# Appendix. Interlayer thickness from Si 2p intensities under a high-permittivity cap

## Premises and notation

From the vacuum downward, the stack consists of a high-permittivity cap of thickness $t$, a SiO$_2$ interlayer of thickness $d$ and a semi-infinite silicon substrate. X-rays eject Si 2p electrons, and their spectrum is resolved into an oxide component of intensity $I_{\mathrm{ox}}$ and an elemental component of intensity $I_{\mathrm{Si}}$. Each intensity is the area of the no-loss line above the background, summed over both members of the spin-orbit doublet. The emission angle $\theta$ is measured from the surface normal, with $0\le\theta<\pi/2$, and we write

$$\mu=\cos\theta,\qquad r=\frac{I_{\mathrm{ox}}}{I_{\mathrm{Si}}}.$$

Five premises hold unless a problem replaces one of them.

1. **Geometry.** The layers are flat, homogeneous and uniform in thickness, with sharp boundaries. The number density of silicon atoms is $n_{\mathrm{ox}}$ in the interlayer and $n_{\mathrm{Si}}$ in the substrate. There are no intermediate oxidation states.
2. **Excitation.** The X-ray flux is the same at all depths. Every silicon atom, oxidized or not, has the same cross-section for emission into its no-loss line in the direction of the analyser.
3. **Transport.** Electrons travel in straight lines, without elastic deflection, diffraction or refraction. They leave the no-loss line at a constant rate per unit path, whose reciprocal is the attenuation length: $L$ in SiO$_2$, $L_{\mathrm{Si}}$ in silicon and $L_{\mathrm c}$ in the cap. Within a given material the two components have the same attenuation length.
4. **Detection.** The analyser accepts a single direction and records both components from the same area with the same efficiency.
5. **Cap.** The cap contains no silicon and adds no signal to either component.

## Problem 1. The signal from a buried slab

A slab of thickness $h$, silicon density $n$ and attenuation length $\Lambda$ lies beneath layers with thicknesses $t_j$ and attenuation lengths $L_j$. Find its Si 2p intensity.

**Solution.** Let $P(s)$ be the probability that an electron is still in the no-loss line after a path $s$ in the slab. Premise 3 gives $dP/ds=-P/\Lambda$ with $P(0)=1$, so $P=e^{-s/\Lambda}$. The same law holds in each overlayer, where a straight path has length $t_j/\mu$. The survival probabilities for successive layers multiply, and the overlayers therefore transmit the fraction

$$T=\exp\left(-\sum_j\frac{t_j}{L_j\mu}\right).\tag{1}$$

A sheet between depths $z$ and $z+dz$, measured from the top of the slab, holds $n\,dz$ silicon atoms per unit area. It contributes $KnT\,e^{-z/(\Lambda\mu)}\,dz$ to the signal. Here $K$ is the product of flux, differential cross-section, analysed area, accepted solid angle and detection efficiency. It may depend on $\theta$, but by premises 2 and 4 it is the same for all depths and for both components. Integration over the slab gives

$$I=KnT\int_0^h e^{-z/(\Lambda\mu)}\,dz=Kn\Lambda\mu\,T\left(1-e^{-h/(\Lambda\mu)}\right).\tag{2}$$

For $h\ll\Lambda\mu$ the signal tends to $KnhT$ and counts the atoms in the slab. For $h\gg\Lambda\mu$ it saturates at the value that an unattenuated slab of thickness $\Lambda\mu$ would give beneath the same overlayers.

## Problem 2. The bulk intensity ratio

Find the intensities from bare, semi-infinite SiO$_2$ and from bare, semi-infinite silicon, measured under the same conditions. Show that their ratio $R_\infty$ is independent of the emission angle.

**Solution.** Put $T=1$ and let $h\to\infty$ in Eq. (2):

$$I_{\mathrm{ox}}^\infty=Kn_{\mathrm{ox}}L\mu,\qquad I_{\mathrm{Si}}^\infty=Kn_{\mathrm{Si}}L_{\mathrm{Si}}\mu.\tag{3}$$

The angle enters both expressions through the common factor $K\mu$, so

$$R_\infty=\frac{I_{\mathrm{ox}}^\infty}{I_{\mathrm{Si}}^\infty}=\frac{n_{\mathrm{ox}}L}{n_{\mathrm{Si}}L_{\mathrm{Si}}}.\tag{4}$$

The oxide stands in the numerator, as it does in $r$. The density $n_{\mathrm{ox}}$ counts silicon atoms, one per formula unit. Equation (4) provides two routes to $R_\infty$: a calculation from densities and attenuation lengths, or a measurement on two thick reference specimens at the same $K$ and $\theta$.

## Problem 3. An oxide without a cap

Find $r$ for an oxide of thickness $d$ on silicon, and solve for $d$. Examine the limit of a thin oxide.

**Solution.** Define the reduced thickness $x=d/(L\mu)$. The oxide is a slab with $h=d$ and nothing above it. The substrate is a semi-infinite slab beneath an overlayer that transmits $e^{-x}$. Equations (2) and (3) give

$$I_{\mathrm{ox}}=I_{\mathrm{ox}}^\infty\left(1-e^{-x}\right),\qquad I_{\mathrm{Si}}=I_{\mathrm{Si}}^\infty e^{-x}.\tag{5}$$

The same $x$ appears in both because premise 3 assigns one attenuation length in SiO$_2$ to both components. Division yields

$$r=R_\infty\left(e^{x}-1\right).\tag{6}$$

This function rises monotonically from zero without bound as $x$ increases from zero. Each ratio $r\ge0$ thus corresponds to one thickness. From $e^x=1+r/R_\infty$,

$$\boxed{d=L\cos\theta\,\ln\left(1+\frac{I_{\mathrm{ox}}/I_{\mathrm{Si}}}{R_\infty}\right)}\tag{7}$$

For $r\ll R_\infty$, the first term in the expansion of the logarithm gives

$$d\simeq\frac{L\mu\,r}{R_\infty}=\mu\,r\,\frac{n_{\mathrm{Si}}L_{\mathrm{Si}}}{n_{\mathrm{ox}}}.$$

In this limit $L$ drops out, and the ratio measures the number $n_{\mathrm{ox}}d$ of oxidized silicon atoms per unit area against the number $n_{\mathrm{Si}}L_{\mathrm{Si}}\mu$ sampled in the substrate.

## Problem 4. Adding the cap

(a) Show that Eq. (7) holds beneath a uniform cap. (b) Find a combination of the two intensities that depends on the cap and is independent of $d$. (c) Find the thickness that would be inferred if the whole attenuation of the substrate line were attributed to SiO$_2$.

**Solution.** (a) Define $\tau=t/(L_{\mathrm c}\mu)$. Every detected Si 2p electron starts below the cap and crosses it along a path of the same length $t/\mu$. By Eq. (1), both intensities acquire the factor $e^{-\tau}$:

$$I_{\mathrm{ox}}=I_{\mathrm{ox}}^\infty e^{-\tau}\left(1-e^{-x}\right),\qquad I_{\mathrm{Si}}=I_{\mathrm{Si}}^\infty e^{-\tau}e^{-x}.\tag{8}$$

This factor cancels in $r$. Equations (6) and (7) are unchanged, and neither $t$ nor $L_{\mathrm c}$ is needed to find $d$. For several silicon-free overlayers that obey premise 3, $\tau$ is replaced by the sum in Eq. (1) and cancels in the same way.

(b) Divide the first of Eqs. (8) by $R_\infty$ and add the second. The terms in $e^{-x}$ cancel, leaving

$$S\equiv I_{\mathrm{Si}}+\frac{I_{\mathrm{ox}}}{R_\infty}=I_{\mathrm{Si}}^\infty e^{-\tau}.\tag{9}$$

The two intensities thus separate into a ratio $r$ that measures the interlayer and a weighted sum $S$ that measures the transmission of the cap. If the interlayer grows or shrinks beneath an unchanged cap, $S$ stays constant at fixed $K$ and $\theta$.

(c) The second of Eqs. (8) gives

$$-L\mu\ln\frac{I_{\mathrm{Si}}}{I_{\mathrm{Si}}^\infty}=d+\frac{L}{L_{\mathrm c}}\,t.\tag{10}$$

The substrate line taken by itself counts the cap as additional oxide of thickness $Lt/L_{\mathrm c}$.

## Problem 5. Caps that do not cancel

Let $d_{\mathrm{app}}$ be the apparent thickness obtained by inserting the observed ratio into Eq. (7). Find it in two cases.

(a) The attenuation rate in the cap is $1/L_{\mathrm c}$ for the elemental component and $(1+\varepsilon)/L_{\mathrm c}$ for the oxide component.

(b) The cap contains oxidized silicon at a uniform density $n_{\mathrm c}$, whose signal is counted in $I_{\mathrm{ox}}$. Both components have the attenuation length $L_{\mathrm c}$ in this cap.

**Solution.** (a) The cap transmits $e^{-(1+\varepsilon)\tau}$ of the oxide signal and $e^{-\tau}$ of the substrate signal. The ratio becomes $r=R_\infty e^{-\varepsilon\tau}(e^x-1)$, and

$$d_{\mathrm{app}}=L\mu\ln\left[1+e^{-\varepsilon\tau}\left(e^x-1\right)\right].\tag{11}$$

The derivative with respect to $\varepsilon$ at $\varepsilon=0$ is $-L\mu\tau(1-e^{-x})$. Since $\mu\tau=t/L_{\mathrm c}$, the shift to first order in $\varepsilon\tau$ is

$$d_{\mathrm{app}}-d\simeq-\varepsilon\,\frac{L}{L_{\mathrm c}}\,t\left(1-e^{-x}\right).\tag{12}$$

Stronger attenuation of the oxide component, $\varepsilon>0$, makes the interlayer appear thinner.

(b) The cap is now an emitting slab with nothing above it. By Eq. (2) it adds $Kn_{\mathrm c}L_{\mathrm c}\mu(1-e^{-\tau})$ to $I_{\mathrm{ox}}$. Define $\eta=n_{\mathrm c}L_{\mathrm c}/(n_{\mathrm{ox}}L)$ and divide by the substrate intensity of Eq. (8):

$$\frac{r}{R_\infty}=e^x-1+\eta\,e^x\left(e^\tau-1\right).$$

The argument of the logarithm in Eq. (7) then factorizes as $e^x[1+\eta(e^\tau-1)]$, so

$$d_{\mathrm{app}}=d+L\mu\ln\left[1+\eta\left(e^\tau-1\right)\right].\tag{13}$$

The offset is positive and independent of $d$. It cancels in the difference between two interlayers measured at the same angle beneath identical caps. For a cap of SiO$_2$ itself, $\eta=1$ and $L_{\mathrm c}=L$, and Eq. (13) returns the total oxide thickness $d+t$.

## Problem 6. Lateral variations

Divide the surface into flat patches, and assume that each detected electron stays within the patch where it started. Angle brackets denote averages over area. Find $d_{\mathrm{app}}$ when (a) the cap thickness varies over a uniform interlayer and (b) the interlayer thickness varies beneath a uniform cap. (c) Evaluate case (b) for equal areas of thickness $\bar d+w$ and $\bar d-w$, with $0<w\le\bar d$, and find how the result changes with angle.

**Solution.** (a) The intensities of the patches add. In both of Eqs. (8), $e^{-\tau}$ is replaced by $\langle e^{-\tau}\rangle$, which cancels in the ratio. Hence $d_{\mathrm{app}}=d$ for any distribution of cap thicknesses over a uniform interlayer.

(b) Now $e^{-x}$ is replaced by $\langle e^{-x}\rangle$ in both intensities. It follows that $1+r/R_\infty=1/\langle e^{-x}\rangle$, and

$$d_{\mathrm{app}}=-L\mu\ln\left\langle e^{-d/(L\mu)}\right\rangle\le\langle d\rangle.\tag{14}$$

The bound is Jensen's inequality for the convex exponential function, $\langle e^{-x}\rangle\ge e^{-\langle x\rangle}$. Equality holds for a uniform interlayer.

(c) With $u=w/(L\mu)$, the average is $e^{-\bar d/(L\mu)}\cosh u$. Therefore

$$d_{\mathrm{app}}=\bar d-L\mu\ln\cosh u,\tag{15}$$

and for small $u$ the deficit is $w^2/(2L\mu)$ to leading order. The derivative of the deficit $L\mu\ln\cosh u$ with respect to $L\mu$, at fixed $w$, is $\ln\cosh u-u\tanh u$. This expression vanishes at $u=0$ and has the derivative $-u/\cosh^2u$, so it is negative for $u>0$. Increasing $\theta$ reduces $L\mu$ and enlarges the deficit. The apparent thickness of this patchy interlayer falls with angle, whereas Eq. (7) returns the same value at every angle for a uniform one.

## Problem 7. Propagation of errors

(a) Find the first-order change in $d$ caused by errors in $L$, $\theta$, $r$ and $R_\infty$. (b) Find the standard deviation of $d$ when the two areas are independent Poisson counts $N_{\mathrm{ox}}$ and $N_{\mathrm{Si}}$, both much greater than one, with no background counts. How does the cap affect it?

**Solution.** (a) Differentiation of Eq. (7) gives

$$\frac{\partial d}{\partial\ln r}=-\frac{\partial d}{\partial\ln R_\infty}=L\mu\,\frac{r}{R_\infty+r}=L\mu\left(1-e^{-x}\right).$$

The prefactor $L\cos\theta$ supplies the other two terms. With $\delta\theta$ in radians,

$$\frac{\delta d}{d}=\frac{\delta L}{L}-\tan\theta\,\delta\theta+g\left(\frac{\delta r}{r}-\frac{\delta R_\infty}{R_\infty}\right),\qquad g=\frac{1-e^{-x}}{x}.\tag{16}$$

Because $0<1-e^{-x}<x$ for $x>0$, the factor $g$ lies between zero and one. If $R_\infty$ is measured separately, a relative error in $L$ passes into $d$ in full. If $R_\infty$ is calculated from Eq. (4), the same error also enters $R_\infty$, and the net contribution is $(1-g)\,\delta L/L$. This vanishes as $x\to0$, in agreement with the thin-oxide limit of Problem 3.

(b) A Poisson count $N$ has variance $N$, so to first order $\ln N$ has variance $1/N$. The variances of the two independent logarithms add in $\ln r$, and

$$\sigma_d=L\mu\left(1-e^{-x}\right)\sqrt{\frac{1}{N_{\mathrm{ox}}}+\frac{1}{N_{\mathrm{Si}}}}.\tag{17}$$

At fixed exposure the cap reduces both counts by $e^{-\tau}$ and so multiplies $\sigma_d$ by $e^{\tau/2}$. Recovering the precision of the uncapped measurement takes an exposure longer by the factor $e^\tau$.

## Problem 8. ZrO₂ on a chemical oxide

A ZrO$_2$ cap of thickness 1.5 nm covers a chemical oxide on silicon, and the emission angle is 60°. Model the chemical oxide as uniform SiO$_2$ and adopt the five premises. The following are assumed parameters of this model, and the results belong to the model.

| Assumed parameter | Value |
|---|---|
| $L$ | 3.0 nm |
| $L_{\mathrm{Si}}$ | 2.5 nm |
| $L_{\mathrm c}$ | 2.0 nm |
| $n_{\mathrm{ox}}$ | 22 nm$^{-3}$ |
| $n_{\mathrm{Si}}$ | 50 nm$^{-3}$ |

Specimen A is the stack as deposited. Specimen B is the same stack after a scavenging treatment that removes oxygen from the interlayer and leaves no additional overlayer. The illustrative readings, taken at equal exposure, are $N_{\mathrm{ox}}=$ 7400 and $N_{\mathrm{Si}}=$ 20000 for A, and $N_{\mathrm{ox}}=$ 3900 and $N_{\mathrm{Si}}=$ 26600 for B.

(a) Find both interlayer thicknesses and their counting errors.

(b) Find the effect of the cap on the signals, and test whether its transmission is the same in both specimens.

(c) For specimen A, find the effect of an assumed relative error of 0.1 in $L$ or in $R_\infty$, taken separately, and of an assumed angular error of 1°.

(d) Evaluate the shifts of Problems 5 and 6 for an interlayer with the thickness of A. Assume in turn $\varepsilon=$ 0.01, $n_{\mathrm c}/n_{\mathrm{ox}}=$ 0.05 and $w=$ 0.3 nm.

(e) Find how much oxygen has left the interlayer.

**Solution.** (a) Equation (4) gives $R_\infty=$ 0.528, and the depth scale is $L\cos\theta=$ 1.50 nm. Equations (7) and (17) then give the following values.

| Quantity | Specimen A | Specimen B |
|---|---|---|
| $r$ | 0.370 | 0.147 |
| $r/R_\infty$ | 0.701 | 0.278 |
| $x=\ln(1+r/R_\infty)$ | 0.531 | 0.245 |
| $d$ (nm) | 0.797 | 0.368 |
| $\sigma_d$ (nm) | 0.008 | 0.006 |

Neither the thickness nor the attenuation length of the ZrO$_2$ has entered this table.

(b) The cap has $\tau=$ 1.50 and transmits the fraction $e^{-\tau}=$ 0.223 of each component. At fixed exposure it raises the counting error by the factor 2.12. If it were counted as oxide through Eq. (10), the substrate line of A would indicate a thickness of 3.05 nm.

In counts, the sums of Eq. (9) are $S_{\mathrm A}=$ 34015 and $S_{\mathrm B}=$ 33986. At fixed $R_\infty$ each has the variance $N_{\mathrm{Si}}+N_{\mathrm{ox}}/R_\infty^2$. Their difference, 29 counts, is smaller than its standard deviation of 295 counts. The readings are consistent with an unchanged cap transmission.

(c) For A, $g=$ 0.776. By Eq. (16), the error in $L$ at fixed $R_\infty$ changes $d$ by 0.080 nm in magnitude, the error in $R_\infty$ by 0.062 nm, and the angular error by 0.024 nm. Each exceeds the counting error of A.

(d) Equations (11), (13) and (15) give the following shifts $d_{\mathrm{app}}-d$, where $d$ stands for the mean thickness in the last row. The silicon content of the cap corresponds to $\eta=$ 0.0333.

| Departure from the premises | Shift at 60° (nm) | Shift at normal emission (nm) |
|---|---|---|
| Unequal attenuation in the cap | -0.009 | -0.005 |
| Oxidized silicon in the cap | 0.165 | 0.110 |
| Two interlayer thicknesses | -0.030 | -0.015 |

With these parameters, silicon in the cap produces the largest shift. It makes the apparent thickness greater at the oblique angle than at normal emission, while the other two departures make it smaller.

Would a change of emission angle reveal these departures? The plot shows $d_{\mathrm{app}}$ against $\theta$ from Eqs. (11), (13) and (15), for a mean interlayer thickness of 0.797 nm beneath 1.5 nm of cap, with $\varepsilon=$ 0.01, $n_{\mathrm c}/n_{\mathrm{ox}}=$ 0.05 and $w=$ 0.3 nm taken in turn. Under the five premises every angle would return the true $d$, whereas silicon in the cap bends the curve steeply upward at large angles, the patchy interlayer bends it gently downward, and unequal attenuation leaves it nearly flat.

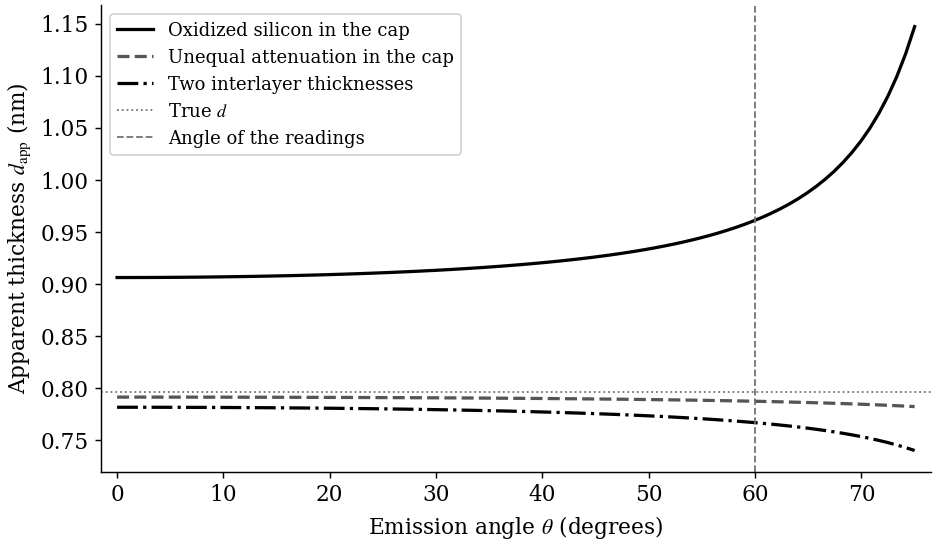

(e) Each silicon atom in SiO$_2$ is accompanied by two oxygen atoms, so the interlayer loses $2n_{\mathrm{ox}}(d_{\mathrm A}-d_{\mathrm B})$ oxygen atoms per unit area. The counting errors of the two specimens add in quadrature. Under the five premises, the model interlayer beneath 1.5 nm of ZrO$_2$ thins from 0.80 nm to 0.37 nm. The decrease is 0.429 nm with a counting error of 0.010 nm, and it corresponds to the removal of 1.9 × 10¹⁵ oxygen atoms per cm$^2$.